# Optimal detuning and cooperativity limit of a dispersive iSWAP

Two spin qubits that share a microwave resonator can exchange an excitation without being resonant with it. A large detuning keeps the excitation out of the lossy resonator but slows the exchange, so the spins have longer to relax. The problems below turn this conflict into a best detuning and a smallest loss. At each **Predict** line, write down your answer before you read on.

**Conventions.** Qubit state 1 is the excited state. A state $|q_1q_2,n\rangle$ lists the two qubits and the photon number. Both qubits have angular frequency $\omega_q$, the resonator has $\omega_r$, and $\Delta=\omega_q-\omega_r>0$. Both couplings equal $g>0$. The symbols $\Delta$, $g$, $\gamma$ and $\kappa$ are angular frequencies or rates; a value quoted as $\gamma/2\pi$ must be multiplied by $2\pi$ to give $\gamma$. The population of an excited qubit decays at rate $\gamma$, and that of a photon at rate $\kappa$.

**Premises.** The rotating-wave approximation holds, the surroundings supply no thermal excitations, and pure dephasing is left out. The regime is $g\ll\Delta$, $\kappa\ll\Delta$ and $\gamma\ll\kappa$, with a small total loss. Problem 6 shows what these conditions require at the optimum.

In a frame rotating at $\omega_r$ the Hamiltonian is

$$\frac{H}{\hbar}=\Delta\sum_{j=1,2}\sigma_j^+\sigma_j^-+g\sum_{j=1,2}\left(a\,\sigma_j^++a^\dagger\sigma_j^-\right).$$

## Problem 1. Find the state that the resonator cannot see

Write the Hamiltonian for one excitation, and find a combination of the two qubit states that does not couple to the photon.

**Predict.** The photon can be emitted by either qubit. Which relative sign makes the two emission amplitudes cancel?

### Solution

The Hamiltonian conserves the total number of excitations. With one excitation the basis is $|10,0\rangle$, $|01,0\rangle$, $|00,1\rangle$, and

$$\frac{H_1}{\hbar}=\begin{pmatrix}\Delta&0&g\\0&\Delta&g\\g&g&0\end{pmatrix}.$$

Define the bright and dark states

$$|B\rangle=\frac{|10,0\rangle+|01,0\rangle}{\sqrt2},\qquad |D\rangle=\frac{|10,0\rangle-|01,0\rangle}{\sqrt2}.$$

The minus sign gives the cancellation: the coupling of $|D\rangle$ to the photon is $(g-g)/\sqrt2=0$. The dark state is therefore an eigenstate with frequency $\Delta$. For the bright state the amplitudes add, and its coupling is $(g+g)/\sqrt2=\sqrt2\,g$.

The three-state problem has split into one isolated state and one two-state problem:

$$\frac{H_B}{\hbar}=\begin{pmatrix}\Delta&\sqrt2\,g\\\sqrt2\,g&0\end{pmatrix}\quad\text{in the basis } |B\rangle,\ |00,1\rangle .$$

## Problem 2. Dress the bright state

Find the frequency shift and the photon content of the eigenstate that becomes $|B\rangle$ when $g\to0$.

**Predict.** The photon state lies below the bright state. Does the coupling push the bright state up or down?

### Solution

The eigenfrequencies of the two-state block are

$$\omega_\pm=\frac{\Delta\pm\sqrt{\Delta^2+8g^2}}2 .$$

The upper one tends to $\Delta$ as $g\to0$, so it belongs to the dressed bright state $|\tilde B\rangle$. Coupled levels repel, and the shift is upwards:

$$\delta=\omega_+-\Delta=\frac{\sqrt{\Delta^2+8g^2}-\Delta}{2}\simeq\frac{2g^2}{\Delta}.$$

Write the dressed state as $|\tilde B\rangle=\cos\theta\,|B\rangle+\sin\theta\,|00,1\rangle$, with $\tan2\theta=2\sqrt2\,g/\Delta$. Its photon population is

$$s=\sin^2\theta=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+8g^2}}\right)\simeq\frac{2g^2}{\Delta^2}.$$

Both approximations keep the leading order in $g/\Delta$. The shift falls as $1/\Delta$, while the photon population falls as $1/\Delta^2$. This difference in powers is what makes detuning useful against photon loss.

The gate will act on the dressed logical states

$$|L\rangle=\frac{|\tilde B\rangle+|D\rangle}{\sqrt2},\qquad |R\rangle=\frac{|\tilde B\rangle-|D\rangle}{\sqrt2}.$$

They tend to $|10,0\rangle$ and $|01,0\rangle$ as $g/\Delta\to0$. The gate starts and ends in these logical states, so the photon-like eigenstate is left unpopulated by the preparation.

## Problem 3. Time the iSWAP

Find the shortest time in which $|L\rangle$ becomes $|R\rangle$. Then show that phase gates on the separate qubits complete an iSWAP.

**Predict.** The two logical states differ in the sign of $|D\rangle$ relative to $|\tilde B\rangle$. How much relative phase must build up?

### Solution

Remove the common phase $e^{-i\Delta t}$. The input then evolves as

$$|\psi(t)\rangle=\frac{e^{-i\delta t}|\tilde B\rangle+|D\rangle}{\sqrt2}.$$

Its overlap with $|R\rangle$ is $(e^{-i\delta t}-1)/2$, so the transfer probability is $\sin^2(\delta t/2)$. It first reaches one when the relative phase is $\delta t=\pi$. With the exchange rate $J=g^2/\Delta$ and $\delta\simeq2J$,

$$t_g=\frac{\pi}{2J}=\frac{\pi\Delta}{2g^2}.$$

At this time $|\tilde B\rangle\to-|\tilde B\rangle$ while $|D\rangle$ is unchanged. Hence $|L\rangle\to-|R\rangle$ and $|R\rangle\to-|L\rangle$.

The state with both qubits excited also acquires a phase. It couples with strength $\sqrt2\,g$ to the symmetric state with one excited qubit and one photon, which lies $\Delta$ lower. Second-order perturbation theory gives the shift $2g^2/\Delta=2J$, and therefore the phase factor $e^{-2iJt_g}=-1$. The state with no excitation has no shift.

In the frame of the bare qubit frequency, and in the order 00, 01, 10, 11, the evolution is

$$U=\begin{pmatrix}1&0&0&0\\0&0&-1&0\\0&-1&0&0\\0&0&0&-1\end{pmatrix}.$$

Now apply the phase gate $\mathrm{diag}(1,-i)$ to each qubit. States with one excitation gain $-i$, so the exchange element becomes $(-i)(-1)=i$. The state 11 gains $(-i)^2=-1$, so its element becomes $1$. The result is the iSWAP gate.

## Problem 4. Count the lost excitations

The input is one excitation in $|L\rangle$. Find the probability that it has been lost by the end of the gate.

**Predict.** The dressed bright state has photon population $2g^2/\Delta^2$, and the dark state has none. What is the photon population of the input?

### Solution

Between loss events the amplitudes evolve under

$$H_{\rm eff}=H-\frac{i\hbar}{2}\left(\gamma\sum_j\sigma_j^+\sigma_j^-+\kappa\,a^\dagger a\right).$$

The squared norm of the state is the probability that no loss has occurred. Differentiating it gives

$$\frac{d}{dt}\langle\psi|\psi\rangle=-\gamma P_q-\kappa P_r,$$

where $P_q$ is the probability of finding the excitation in a qubit and $P_r$ that of finding it in the resonator. A loss event leaves $|00,0\rangle$, which the Hamiltonian maps to zero. A lost excitation therefore does not return.

The input has half its weight in $|\tilde B\rangle$ and half in $|D\rangle$. Since $|D\rangle$ contains no photon, the relative phase between the two parts does not affect $P_r$. To lowest order in the loss,

$$P_r=\frac s2\simeq\frac{g^2}{\Delta^2},\qquad P_q=1-P_r,$$

and both stay constant throughout the gate.

The condition $\kappa\ll\Delta$ enters here. Let $b$ and $c$ be the bright and photon amplitudes, with $b$ oscillating at frequency $\Delta$ to leading order. The photon amplitude that follows it obeys

$$\Delta c=\sqrt2\,g\,b-\frac{i\kappa}{2}c
\quad\Rightarrow\quad
|c|^2=\frac{2g^2}{\Delta^2+\kappa^2/4}|b|^2 .$$

For $\kappa\ll\Delta$ this returns the photon population found without loss.

Multiply the total loss rate by the gate time:

$$\mathcal L\simeq t_g\left[\gamma+(\kappa-\gamma)\frac{g^2}{\Delta^2}\right].$$

With $\kappa\gg\gamma$, replace $\kappa-\gamma$ by $\kappa$ and insert $t_g$:

$$\boxed{\mathcal L(\Delta)=\frac\pi2\left(\frac{\gamma\Delta}{g^2}+\frac{\kappa}{\Delta}\right)}$$

The first term is spin relaxation during the gate. The second is photon loss. This expression belongs to an excitation that starts on one qubit; an input in $|D\rangle$ alone would have no photon term.

## Problem 5. Choose the detuning

Minimise $\mathcal L(\Delta)$ and express the smallest loss through the cooperativity

$$C=\frac{g^2}{\kappa\gamma}.$$

**Predict.** One term grows in proportion to $\Delta$ and the other falls as $1/\Delta$. How do they compare at the minimum?

### Solution

Set the derivative to zero:

$$\frac{d\mathcal L}{d\Delta}=\frac\pi2\left(\frac{\gamma}{g^2}-\frac{\kappa}{\Delta^2}\right)=0
\quad\Rightarrow\quad
\boxed{\Delta_*=g\sqrt{\frac{\kappa}{\gamma}}}$$

The second derivative, $\pi\kappa/\Delta^3$, is positive, so this is a minimum. At $\Delta_*$ each term in the bracket equals $\sqrt{\kappa\gamma}/g$. The two loss channels contribute equally, and

$$\boxed{\mathcal L_*=\frac{\pi\sqrt{\kappa\gamma}}{g}=\frac{\pi}{\sqrt C}}$$

The corresponding gate time is

$$t_*=\frac{\pi}{2g}\sqrt{\frac{\kappa}{\gamma}}.$$

The smallest loss depends on the three rates through $C$ alone. The gate time does not: two devices with equal $C$ can have different values of $t_*$. To halve the smallest loss, $C$ must be made four times larger.

There is also a simple relation between the decay rates. The dark state decays at $\gamma$. For $\kappa\gg\gamma$ the dressed bright state decays at $\gamma+2\kappa g^2/\Delta^2$, which equals $3\gamma$ at $\Delta_*$. Their mean is $2\gamma$, so spin relaxation supplies half of the loss, as found above.

## Problem 6. Test the premises and the tuning

First express $g/\Delta$ and $\kappa/\Delta$ at the optimum through the given rates. Then find the loss when the detuning is set to $r\Delta_*$ instead of $\Delta_*$.

**Predict.** Is it worse to set the detuning to twice its best value or to half of it?

### Solution

At the optimum

$$\frac{g}{\Delta_*}=\sqrt{\frac{\gamma}{\kappa}},\qquad
\frac{\kappa}{\Delta_*}=\frac{\sqrt{\kappa\gamma}}{g}=\frac1{\sqrt C}.$$

The condition $\kappa\gg\gamma$ makes the optimum dispersive. The condition $C\gg1$ gives $\kappa\ll\Delta_*$, and it also makes the loss small. The two conditions $\kappa\gg\gamma$ and $C\gg1$ thus cover the regime conditions $g\ll\Delta$, $\kappa\ll\Delta$, $\gamma\ll\kappa$ and small total loss at the optimum.

For a detuning $r\Delta_*$ the spin term is multiplied by $r$ and the photon term by $1/r$. Since they were equal,

$$\frac{\mathcal L(r\Delta_*)}{\mathcal L_*}=\frac12\left(r+\frac1r\right).$$

This is unchanged when $r$ is replaced by $1/r$. Twice and half the best detuning are equally costly: both multiply the loss by $5/4$. They differ in speed, because the gate time is proportional to $r$. The smaller detuning gives the faster gate.

**Predict again.** The resonator is replaced by one with a photon loss rate of $\kappa/4$, while $g$ and $\gamma$ stay the same. Does the loss fall to one half if the detuning is left alone?

It does not. At the old detuning the spin term remains $\mathcal L_*/2$ and the photon term falls to $\mathcal L_*/8$, which makes $5\mathcal L_*/8$. The new optimum lies at $\Delta_*/2$. Moving there brings the loss down to $\mathcal L_*/2$ and also halves the gate time. A better resonator calls for a smaller detuning.

## Problem 7. Apply the limit to germanium hole spins

Consider a model of two Ge hole-spin qubits with $\gamma/2\pi=$ 10 kHz. Assume a spin–photon coupling $g/2\pi=$ 50 MHz for each spin and an assumed photon loss $\kappa/2\pi=$ 4 MHz. Find the best detuning, the gate time and the smallest loss. Then find the coupling needed for a loss of 0.5 percent.

**Predict.** Which ratio should be calculated first to see whether the optimum is dispersive?

### Solution

**Step 1: the regime.** The ratio is $\kappa/\gamma=$ 400. Its square root gives $\Delta_*/g=$ 20, so the resonator is well detuned on the scale of the coupling. The cooperativity is $C=$ 62500, and $\kappa/\Delta_*=$ 0.00400.

**Step 2: the optimum.** The best detuning is $\Delta_*/2\pi=$ 1000 MHz. The gate takes 100 ns, and the smallest loss is $\pi/\sqrt C$, or 1.26 percent.

**Step 3: the neighbouring settings.** The boxed loss formula of Problem 4 gives the two contributions at half, once and twice the best detuning.

| $\Delta/2\pi$ (MHz) | Gate time (ns) | Spin loss (percent) | Photon loss (percent) | Total (percent) |
|---|---|---|---|---|
| 500 | 50 | 0.314 | 1.26 | 1.57 |
| 1000 | 100 | 0.628 | 0.628 | 1.26 |
| 2000 | 200 | 1.26 | 0.314 | 1.57 |

The first and last rows have the same total, with the two contributions interchanged.

Spin loss is compared with photon loss, and both with their total, in the plot of the boxed formula against detuning, with $g/2\pi=$ 50 MHz, $\kappa/2\pi=$ 4 MHz and $\gamma/2\pi=$ 10 kHz held fixed. Photon loss dominates at small detuning and spin loss at large detuning. The two contributions cross at $\Delta_*/2\pi=$ 1000 MHz, where the total is smallest.

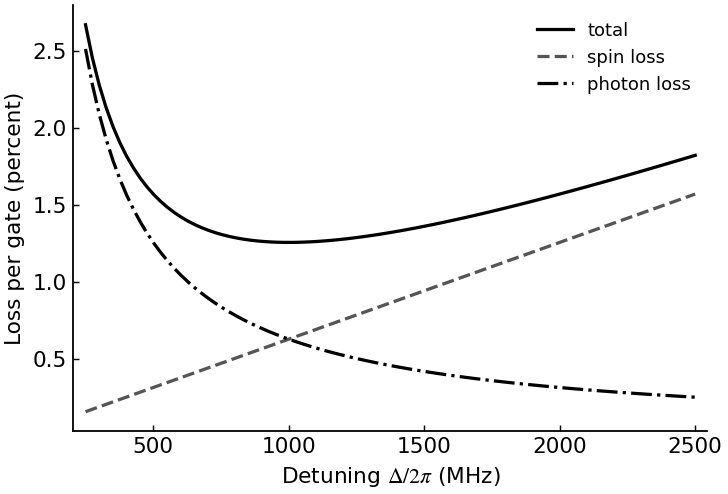

**Step 4: check without the expansions.** Let the three amplitudes of Problem 1 evolve under $H_{\rm eff}$ of Problem 4. Start in $|L\rangle$, use the dressed angle $\theta$ without expanding it, and stop at $t_g$.

**Predict.** The formula adds up loss at a constant rate, as if the excitation were still fully present. Should the evolved loss be larger or smaller?

The surviving population shrinks during the gate, which lowers the loss. The unexpanded photon population is also slightly smaller than $2g^2/\Delta^2$. The evolution gives a loss of 1.24 percent, which is smaller than the formula's value by 1.6 percent of that value. The probability of finding the excitation in the target state $|R\rangle$ is 98.76 percent.

**Step 5: design for a target.** Solve $\mathcal L_*=\epsilon$ for the coupling at fixed $\kappa$ and $\gamma$:

$$g=\frac{\pi\sqrt{\kappa\gamma}}{\epsilon}.$$

For $\epsilon=$ 0.5 percent this gives $g/2\pi=$ 126 MHz. The ratio $\Delta_*/g$ depends on $\kappa/\gamma$, which has not changed, so the best detuning rises in proportion to $g$, to $\Delta_*/2\pi=$ 2510 MHz. The gate time falls to 39.8 ns.

With the assumed coupling and photon loss, spin relaxation with $\gamma/2\pi=$ 10 kHz therefore sets a model limit of 1.26 percent loss per iSWAP for an excitation that starts on one spin. At fixed $\gamma$, this limit falls when $g/\sqrt\kappa$ increases and the detuning is reset to $g\sqrt{\kappa/\gamma}$.